# Isotope fraction reaching the interface through an exchanging oxide

An oxide film on silicon is annealed in $^{18}$O$_2$. Oxygen crosses the film and is consumed at its lower face. On the way, mobile atoms trade places with lattice oxygen, which starts out unlabelled. This guide derives the labelled fraction of the oxygen that arrives at the lower face. At each **Predict** prompt, cover what follows and write down your own next step.

## 1. Premises and conventions

The coordinate $x$ runs from the gas surface at $x=0$ to the lower face at $x=L$. Fluxes are positive toward the lower face. "Labelled" means $^{18}$O.

| Symbol | Meaning |
|---|---|
| $c(x,t)$ | concentration of all mobile oxygen atoms |
| $m(x,t)$ | concentration of labelled mobile oxygen atoms |
| $N$ | concentration of lattice oxygen atoms, uniform |
| $f(x,t)$ | labelled fraction of the lattice oxygen |
| $D$ | diffusion coefficient of mobile oxygen |
| $k$ | swaps with the lattice per mobile atom and unit time |

The model rests on six premises.

1. Transport is one-dimensional diffusion with constant $D$, without drift, through a film of fixed thickness $L$.
2. Each swap puts one mobile atom into the lattice and releases one lattice atom at the same position. The released atom is labelled with probability $f$.
3. Both isotopes have the same $D$ and the same $k$.
4. The gas is fully labelled and holds the surface at $c(0)=m(0)=c_0$.
5. The lower face is a perfect sink, so $c(L)=m(L)=0$.
6. The lattice starts unlabelled, $f=0$. The main result is for early lattice exchange and steady mobile transport; section 7 turns both phrases into inequalities.

## 2. The total flux

**Predict:** does the swap rate $k$ enter the balance of *all* mobile oxygen?

It does not. A swap removes one mobile atom and creates one at the same place, so it leaves $c$ unchanged. Diffusion alone remains:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2}.$$

In the steady state $c''=0$, so $c$ is linear in $x$. The two boundary values fix the line:

$$c(x)=c_0\left(1-\frac{x}{L}\right).$$

Fick's law then gives the total flux, which is the same at every depth:

$$J=-D\,c'(x)=\frac{Dc_0}{L}.$$

## 3. The balance of the label

**Predict:** which two exchange terms belong in the balance of $m$, and what sign does each have?

Labelled mobile atoms enter the lattice at the rate $km$ per unit volume. All swaps together occur at the rate $kc$, and a fraction $f$ of them releases a labelled atom. Hence

$$\frac{\partial m}{\partial t}=D\frac{\partial^2 m}{\partial x^2}-km+kcf .$$

The lattice gains what the mobile population loses by exchange:

$$N\frac{\partial f}{\partial t}=k\,(m-cf).$$

At early lattice exchange, set $f=0$ in the first equation. At steady mobile transport, set its time derivative to zero. With the solution named $m_0$, this leaves

$$m_0''=\frac{m_0}{\ell^2},\qquad \ell=\sqrt{\frac{D}{k}} .$$

The unit of $D$ is length squared per time and that of $k$ is inverse time, so $\ell$ is a length.

## 4. The labelled profile

**Predict:** which form of the general solution makes the condition at the sink easiest to apply?

Measure distance back from the sink:

$$m_0(x)=A\sinh\frac{L-x}{\ell}+B\cosh\frac{L-x}{\ell}.$$

Two derivatives of either function return it divided by $\ell^2$, and the two functions are linearly independent, so this is the general solution. At $x=L$ the first term vanishes and the second equals $B$. The sink therefore requires $B=0$. At $x=0$ the gas requires $A\sinh(L/\ell)=c_0$. The profile is

$$m_0(x)=c_0\,\frac{\sinh[(L-x)/\ell]}{\sinh(L/\ell)} .$$

## 5. The fraction that arrives

**Predict:** both concentrations vanish at the sink. How can their ratio still have a meaning there?

The arriving oxygen is counted by flux, and the fluxes do not vanish. Differentiating the profile gives

$$-D\,m_0'(x)=\frac{Dc_0}{\ell}\,\frac{\cosh[(L-x)/\ell]}{\sinh(L/\ell)} .$$

At $x=L$ the hyperbolic cosine equals 1, so the labelled flux into the sink is

$$J^*(L)=\frac{Dc_0}{\ell\,\sinh(L/\ell)} .$$

Divide by $J=Dc_0/L$. Both $D$ and $c_0$ cancel as prefactors:

$$\boxed{F=\frac{J^*(L)}{J}=\frac{L/\ell}{\sinh(L/\ell)}},\qquad \ell=\sqrt{D/k}.$$

The concentration ratio leads to the same value. Near the sink, $\sinh[(L-x)/\ell]$ tends to $(L-x)/\ell$, while $c=c_0(L-x)/L$. The factor $L-x$ cancels in $m_0/c$, and the limit is $F$.

From here on, write $u=L/\ell$, so that $F=u/\sinh u$.

## 6. Reading the result

### Thin and thick films

**Predict:** what are the leading forms of $F$ for small and for large $u$?

The series $\sinh u=u+u^3/6+\dots$ gives, for small $u$,

$$F=1-\frac{u^2}{6}+\dots$$

For large $u$, $\sinh u$ approaches $e^u/2$, and so

$$F\to 2u\,e^{-u}.$$

Between these limits $F$ falls steadily. To see this, write

$$\frac1F=\frac{\sinh u}{u}=1+\frac{u^2}{3!}+\frac{u^4}{5!}+\dots$$

Every term after the first grows with $u>0$. A value of $F$ between 0 and 1 therefore fixes one value of $u$, and with known $L$ it fixes $\ell$. It gives the ratio $D/k=\ell^2$, but not $D$ and $k$ separately.

How far can each limiting form stand in for the full $F$? The plot shows all three against $u$, the only parameter on which $F$ depends. The thin-film form leaves the full curve as $u$ grows, while the thick-film form approaches it; the two forms cross at $u=$ 1.34, where both lie visibly below the full result.

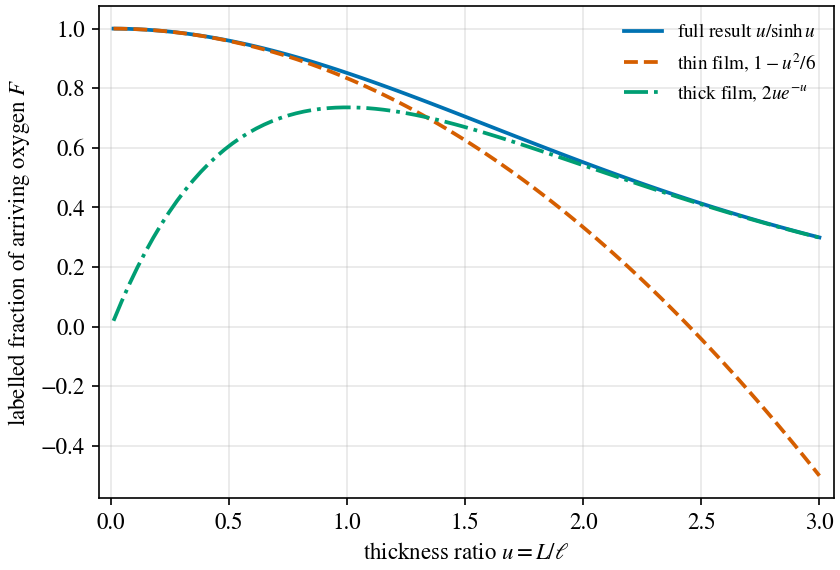

### Doubling the thickness

**Predict:** by what factor does $F$ change when $L$ doubles at fixed $D$ and $k$?

Use $\sinh 2u=2\sinh u\cosh u$:

$$\frac{F(2u)}{F(u)}=\frac{2u}{\sinh 2u}\,\frac{\sinh u}{u}=\frac{1}{\cosh u}.$$

### Where the rest of the label goes

**Predict:** is the labelled flux entering at the gas surface equal to $J$, smaller or larger?

Set $x=0$ in the labelled flux of section 5:

$$\frac{J^*(0)}{J}=u\coth u .$$

This exceeds 1 for $u>0$, because $u\cosh u-\sinh u$ vanishes at $u=0$ and has the positive derivative $u\sinh u$. The total flux is still $J$, so unlabelled oxygen leaves through the gas surface at the rate $J(u\coth u-1)$.

The label that enters but does not arrive is stored in the lattice. Its rate per unit area, divided by $J$, is

$$u\coth u-\frac{u}{\sinh u}=u\,\frac{\cosh u-1}{\sinh u}=u\tanh\frac u2 .$$

Integrating the loss term gives the same amount:

$$\frac1J\int_0^L k\,m_0\,dx=\frac{kL\ell}{D}\,\frac{\cosh u-1}{\sinh u}=u\tanh\frac u2,$$

where $kL\ell/D=L/\ell=u$. The label balance closes.

## 7. What "steady" and "early" require

### Steady mobile transport

**Predict:** how fast does a deviation from the steady profiles die out?

A deviation vanishes at both faces, so it can be expanded in $\sin(n\pi x/L)$ with $n=1,2,\dots$. For the total concentration, each term decays at the rate $n^2\pi^2D/L^2$. For the labelled concentration with $f=0$, the loss term raises this rate to

$$\lambda_n=k+\frac{n^2\pi^2D}{L^2}.$$

The slowest of all these rates is $\pi^2D/L^2$. Steady mobile transport thus requires

$$t\gg t_{\rm m}=\frac{L^2}{\pi^2D}.$$

### Early lattice exchange

Start the clock with the steady mobile profiles in place and the lattice unlabelled. To first order in $t$, the lattice equation gives

$$f(x,t)=\frac{k\,m_0(x)\,t}{N}=\tau\,\frac{m_0(x)}{c_0},\qquad \tau=\frac{kc_0t}{N}.$$

**Predict:** how does the neglected return term $kcf$ compare with the retained loss term $km_0$?

Their ratio is

$$\frac{kcf}{km_0}=\tau\,\frac{c}{c_0}=\tau\left(1-\frac xL\right)\le\tau .$$

The condition $\tau\ll1$ thus makes the return term small against the loss term at every depth inside the film.

### The first correction to the fraction

The returned label produces a small addition $m_1$ to the mobile label. It vanishes at both faces. Its source grows linearly in $t$, so the amplitude $a$ of each sine term obeys $\dot a=-\lambda_n a+\sigma t$, with a constant $\sigma$. Starting from $a=0$,

$$a=\frac{\sigma t}{\lambda_n}\left[1-\frac{1-e^{-\lambda_nt}}{\lambda_nt}\right].$$

For $\lambda_nt\gg1$ the bracket tends to 1, which is the result of dropping $\dot a$. The condition $t\gg t_{\rm m}$ secures this for every $n$. Therefore

$$D m_1''-km_1+kcf=0 .$$

**Predict:** how can the extra flux at the sink be found without solving for $m_1$?

Choose the weight

$$P(x)=\frac{\sinh(x/\ell)}{\sinh(L/\ell)},\qquad P(0)=0,\quad P(L)=1,\quad DP''=kP .$$

Multiply the equation for $m_1$ by $P$ and integrate by parts twice. The terms $DP''m_1$ and $-kPm_1$ cancel. Since $m_1$ vanishes at both faces and $P(0)=0$, one boundary term survives:

$$-D\,m_1'(L)=\int_0^L kcf\,P\,dx .$$

Divide by $J$, insert $c$ and $f$, and set $y=x/L$:

$$\Delta F=\tau u^2\int_0^1(1-y)\,\frac{\sinh[u(1-y)]\sinh(uy)}{\sinh^2u}\,dy .$$

The product of hyperbolic sines is unchanged under $y\to1-y$. Averaging the integral with its reflected copy replaces the factor $1-y$ by $1/2$. The product itself integrates through

$$\sinh[u(1-y)]\sinh(uy)=\tfrac12\left\{\cosh u-\cosh[u(1-2y)]\right\},$$

$$\int_0^1\sinh[u(1-y)]\sinh(uy)\,dy=\frac12\left(\cosh u-\frac{\sinh u}{u}\right).$$

Hence

$$\Delta F=\tau\,\frac{u\,(u\cosh u-\sinh u)}{4\sinh^2u},\qquad \frac{\Delta F}{F}=\frac{\tau}{4}\,(u\coth u-1).$$

The correction is positive, since section 6 showed $u\coth u>1$. Label returned by the lattice raises the arriving fraction. The early result thus requires both $\tau\ll1$ and $\tau(u\coth u-1)/4\ll1$.

## 8. Illustration: an $^{18}$O$_2$ anneal of ZrO$_2$ on Si

Take a ZrO$_2$ film of thickness 5 nm on Si, annealed for 10 s in fully labelled gas. The transport parameters are assumed: $D=$ 10⁻¹² cm²/s, $k=$ 25 s⁻¹ and $c_0/N=$ 10⁻⁴. The results below belong to this model film.

**Predict:** compute $\ell$ first, then $u$, then $F$.

The exchange length is

$$\ell=\sqrt{D/k}=\text{ 2 nm},$$

and the thickness ratio is $u=L/\ell=$ 2.50. The boxed formula gives

$$F=\frac{u}{\sinh u}=\text{ 0.413 }.$$

The unlabelled fraction of the arriving oxygen is $1-F=$ 0.587. It comes from the film's own lattice, since the gas supplies labelled oxygen alone.

Now check the two time conditions. The mobile relaxation time is $t_{\rm m}=$ 0.0253 s, less than one hundredth of the anneal time. The exchange parameter is $\tau=$ 0.0250, and the first correction is $\Delta F/F=$ 0.00959, below one hundredth.

The label balance completes the picture. For each oxygen atom that reaches the interface, 2.53 labelled atoms enter from the gas, 2.12 are stored in the lattice, and 0.413 arrive at the interface.